# The telegraph kernel: a heat pulse in NaF from second sound to diffusion

## Result

Let $\tau$ and $D$ be positive constants, and let $u(x,t)$ solve, on the whole line and for $t>0$,

$$\tau u_{tt}+u_t=Du_{xx},\qquad u(x,0)=\delta(x),\qquad u_t(x,0)=0. \tag{1}$$

Define $a=1/(2\tau)$, $v=\sqrt{D/\tau}$ and $z=a\sqrt{t^2-x^2/v^2}$. Then

$$u=e^{-at}\left\{\frac{\delta(x-vt)+\delta(x+vt)}{2}+\frac{a}{2v}\left[I_0(z)+at\,\frac{I_1(z)}{z}\right]\theta(vt-|x|)\right\}, \tag{2}$$

where $I_0$ and $I_1$ are modified Bessel functions and $\theta$ is the unit step. The delta terms are two **fronts** that move at speed $v$ with combined weight $e^{-at}$. The term between them is the **wake**, of weight $1-e^{-at}$. The mean square width is

$$\langle x^2\rangle=2D\left[t-\tau\left(1-e^{-t/\tau}\right)\right]. \tag{3}$$

It is ballistic, $\langle x^2\rangle\simeq v^2t^2$, for $t\ll\tau$ and diffusive, $\langle x^2\rangle\simeq2Dt$, for $t\gg\tau$. These asymptotes cross at $t_c=2\tau$. For $t/\tau\to\infty$ at fixed $x^2/(Dt)$, the wake approaches the diffusion kernel

$$u_G=\frac{e^{-x^2/(4Dt)}}{\sqrt{4\pi Dt}}. \tag{4}$$

## Problem

An unbounded NaF crystal is at $T$ = 15 K. At $t=0$ an energy per area $Q$ = 0.1 J/m² is deposited in the plane $x=0$, with zero initial heat flux. A detector lies at $x=L$, with $L$ = 5 mm.

**Data.** The rock-salt cell holds four formula units, with atomic masses $m_{\rm Na}$ = 22.99 amu and $m_{\rm F}$ = 18.998 amu. Compiled values at 300 K are the lattice constant $a_{\rm lat}$ = 4.63 Å (Wikipedia) and the elastic constants $C_{11}$ = 96.3 GPa, $C_{12}$ = 24.59 GPa and $C_{44}$ = 27.94 GPa (Wang et al. 2016).

**Model.** Adopt the following premises.

1. The compiled values are used unchanged at $T$. The crystal is replaced by an isotropic solid of density $\rho$ with the Voigt moduli $B=(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$.
2. A phonon of momentum $p$ has energy $c_jp$, with no cutoff. One branch has $c_L=\sqrt{(B+4G/3)/\rho}$, and two have $c_T=\sqrt{G/\rho}$.
3. Momentum-conserving collisions instantly establish a displaced Bose distribution. All branches share its local temperature $T+\Delta T$ and its drift velocity $w$ along $x$.
4. Resistive collisions conserve energy and relax the phonon momentum with an assumed time $\tau$ = 1 µs. Results that depend on $\tau$ belong to the model.
5. The response is taken to first order in $\Delta T$ and $w$.

**Find:**

- (a) the heat capacity per volume $C$, the second-sound speed $v$ and the diffusivity $D$;
- (b) the arrival time of the front at the detector, the energy it carries there and the temperature rise just behind it;
- (c) the crossover time and the distance the fronts have then travelled;
- (d) the width of the pulse and the wake temperature at the detector at $t$ = 0.5, 3, 10 and 40 µs, compared with diffusion.

## Solution

### 1. The equation for the temperature

The occupation of branch $j$ is

$$f_j=\left[\exp\frac{p\,(c_j-w\mu)}{k_B(T+\Delta T)}-1\right]^{-1},$$

where $\mu$ is the cosine of the angle between the momentum and the $x$ axis. Integration over $p$ gives an energy per solid angle proportional to $(T+\Delta T)^4(1-w\mu/c_j)^{-4}$. In equilibrium the branch has the Debye energy density $e_j=C_jT/4$, with

$$C_j=\frac{2\pi^2}{15}k_B\left(\frac{k_BT}{\hbar c_j}\right)^3,\qquad C=\sum_jC_j. \tag{5}$$

Weight the angular distribution with $c_j\mu$, $\mu/c_j$ and $\mu^2$ in turn. To first order this gives the energy flux $q_j=\tfrac43e_jw$, the momentum density $q_j/c_j^2$ and the momentum flux $(e_j+C_j\Delta T)/3$. Summed over the three branches, the heat flux is $q=CTw/3$ and the momentum density is $P=q/(3v^2)$, where

$$v^2=\frac{C}{3\sum_jC_j/c_j^2}=\frac13\,\frac{c_L^{-3}+2c_T^{-3}}{c_L^{-5}+2c_T^{-5}}. \tag{6}$$

The balances of energy and momentum read

$$C\,\partial_t\Delta T+\partial_xq=0,\qquad \partial_tP+\frac C3\,\partial_x\Delta T=-\frac P\tau.$$

Multiplied by $3v^2\tau$, the second becomes $\tau\,\partial_tq+q=-CD\,\partial_x\Delta T$ with $D=v^2\tau$. Differentiate this in $x$ and eliminate $q$ with the first balance. The function $u=C\,\Delta T/Q$ then obeys (1), and the zero initial flux supplies $u_t(x,0)=0$.

### 2. The kernel

With $\hat u(k,t)=\int u\,e^{-ikx}dx$, equation (1) becomes

$$\hat u_{tt}+2a\hat u_t+v^2k^2\hat u=0,\qquad \hat u(k,0)=1,\qquad \hat u_t(k,0)=0.$$

Its solution, with $\gamma^2=a^2-v^2k^2$, is

$$\hat u=e^{-at}\left[\cosh\gamma t+a\,\frac{\sinh\gamma t}{\gamma}\right]=e^{-at}(\partial_t+a)\frac{\sinh\gamma t}{\gamma}. \tag{7}$$

This is even in $\gamma$, so either root serves. The factor $\sinh(\gamma t)/\gamma$ is the transform of

$$g(x,t)=\frac{1}{2v}\,I_0(z)\,\theta(vt-|x|).$$

To prove this, put $x=vt\xi$ and expand $I_0$ and the cosine in their uniformly convergent power series:

$$\hat g=\frac t2\int_{-1}^1I_0\!\left(at\sqrt{1-\xi^2}\right)\cos(kvt\xi)\,d\xi=\frac t2\sum_{m,n\ge0}\frac{(at)^{2m}(-k^2v^2t^2)^n}{4^m(m!)^2(2n)!}\,J_{mn}.$$

With $N=m+n$, Euler's beta integral gives

$$J_{mn}=\int_{-1}^1(1-\xi^2)^m\xi^{2n}d\xi=\frac{2\cdot4^m\,m!\,(2n)!\,N!}{n!\,(2N+1)!}.$$

The terms of equal $N$ combine by the binomial theorem:

$$\hat g=t\sum_{N\ge0}\frac{(a^2t^2-k^2v^2t^2)^N}{(2N+1)!}=\frac{\sinh\gamma t}{\gamma}.$$

Hence $u=e^{-at}(\partial_t+a)g$. The time derivative of the step is $v[\delta(x-vt)+\delta(x+vt)]$, and $I_0=1$ at $|x|=vt$, which yields the fronts. Between them $\partial_tI_0(z)=a^2t\,I_1(z)/z$, and adding $aI_0(z)$ yields the wake. This proves (2).

### 3. Weight, width and limits

At $k=0$, (7) gives $\hat u=1$, so the total weight is one and the wake holds $1-e^{-at}$.

Let $M=\langle x^2\rangle=\int x^2u\,dx$. Multiply (1) by $x^2$ and integrate by parts. The boundary terms vanish because $u=0$ for $|x|>vt$, leaving

$$\tau\ddot M+\dot M=2D,\qquad M(0)=\dot M(0)=0.$$

Thus $\dot M=2D(1-e^{-t/\tau})$, whose integral is (3). Its leading term is $Dt^2/\tau=v^2t^2$ at short times and $2Dt$ at long times. The two are equal at $t_c=2D/v^2=2\tau$.

For $at\to\infty$ at fixed $x^2/(Dt)$, the front weight tends to zero, $at/z\to1$ and $z-at\to-x^2/(4Dt)$. With $I_{0,1}(z)\sim e^z/\sqrt{2\pi z}$, the wake becomes

$$u\sim\frac av\,\frac{e^{-x^2/(4Dt)}}{\sqrt{2\pi at}}.$$

This equals (4) because $a/v^2=1/(2D)$.

### 4. Numbers

**(a)** The density is $\rho=4(m_{\rm Na}+m_{\rm F})/a_{\rm lat}^3$ = 2810 kg/m³. The moduli are $B$ = 48.5 GPa and $G$ = 31.1 GPa, so $c_L$ = 5.66 km/s and $c_T$ = 3.33 km/s. Equations (5) and (6) give

- $C$ = 8230 J/(m³ K),
- $v$ = 1.98 km/s,
- $D=v^2\tau$ = 3.93 m²/s.

**(b)** The front arrives at $t_L=L/v$ = 2.52 µs, when $at_L$ = 1.26. It carries the energy per area $(Q/2)e^{-at_L}$ = 0.0142 J/m². Just behind it $z\to0$ and $I_1(z)/z\to\tfrac12$, so

$$\Delta T(L,t_L^+)=\frac QC\,\frac{a}{2v}\,e^{-at_L}\left(1+\frac{at_L}{2}\right).$$

With $Q/C$ = 12.1 mK·mm and $a/(2v)$ = 0.126 mm⁻¹, this rise is 0.708 mK.

**(c)** The crossover time is $t_c=2\tau$ = 2 µs. Each front has then travelled $vt_c$ = 3.96 mm, and together they retain the fraction $1/e$ of the energy.

**(d)** The width follows from (3). The temperatures are $\Delta T=(Q/C)u$ from (2) and $\Delta T_G=(Q/C)u_G$ from (4), both at $x=L$. At $t$ = 3 µs, for example, $at$ = 1.50 and $z$ = 0.811. The square bracket in (2) is then 1.98, which gives $\Delta T$ = 0.679 mK.

| $t$ (µs) | Front weight $e^{-at}$ | $\sqrt{\langle x^2\rangle}$ (mm) | $\sqrt{2Dt}$ (mm) | $\Delta T$ (mK) | $\Delta T_G$ (mK) |
|---|---|---|---|---|---|
| 0.5 | 0.779 | 0.915 | 1.98 | 0 | 0.101 |
| 3 | 0.223 | 4.01 | 4.85 | 0.679 | 0.587 |
| 10 | 0.00674 | 8.41 | 8.86 | 0.467 | 0.466 |
| 40 | 2.06 × 10⁻⁹ | 17.5 | 17.7 | 0.262 | 0.263 |

At 0.5 µs the fronts hold most of the energy, and the width is 0.923 times the ballistic value $vt$. Since $t<t_L$, the temperature rise at the detector is zero, whereas (4) gives a positive value. At 40 µs the width is 0.987 times the diffusive value $\sqrt{2Dt}$, and the temperature rise at the detector agrees with the diffusion kernel to within 1%.

A jump from zero to 0.708 mK at $t_L$ = 2.52 µs marks the arrival of the wake in the plot of the temperature rise against time, drawn for $L$ = 5 mm and $\tau$ = 1 µs with a vertical line in place of the delta front. The diffusion curve $\Delta T_G$ rises smoothly before any heat can have arrived and lies below the wake just after $t_L$. By $t$ = 10 µs the two curves have nearly merged.

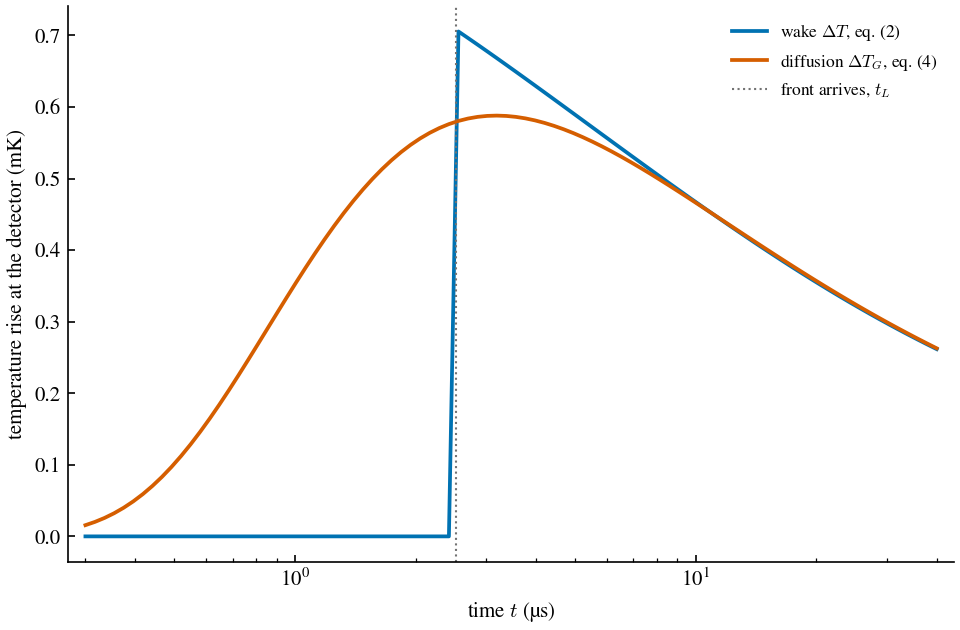

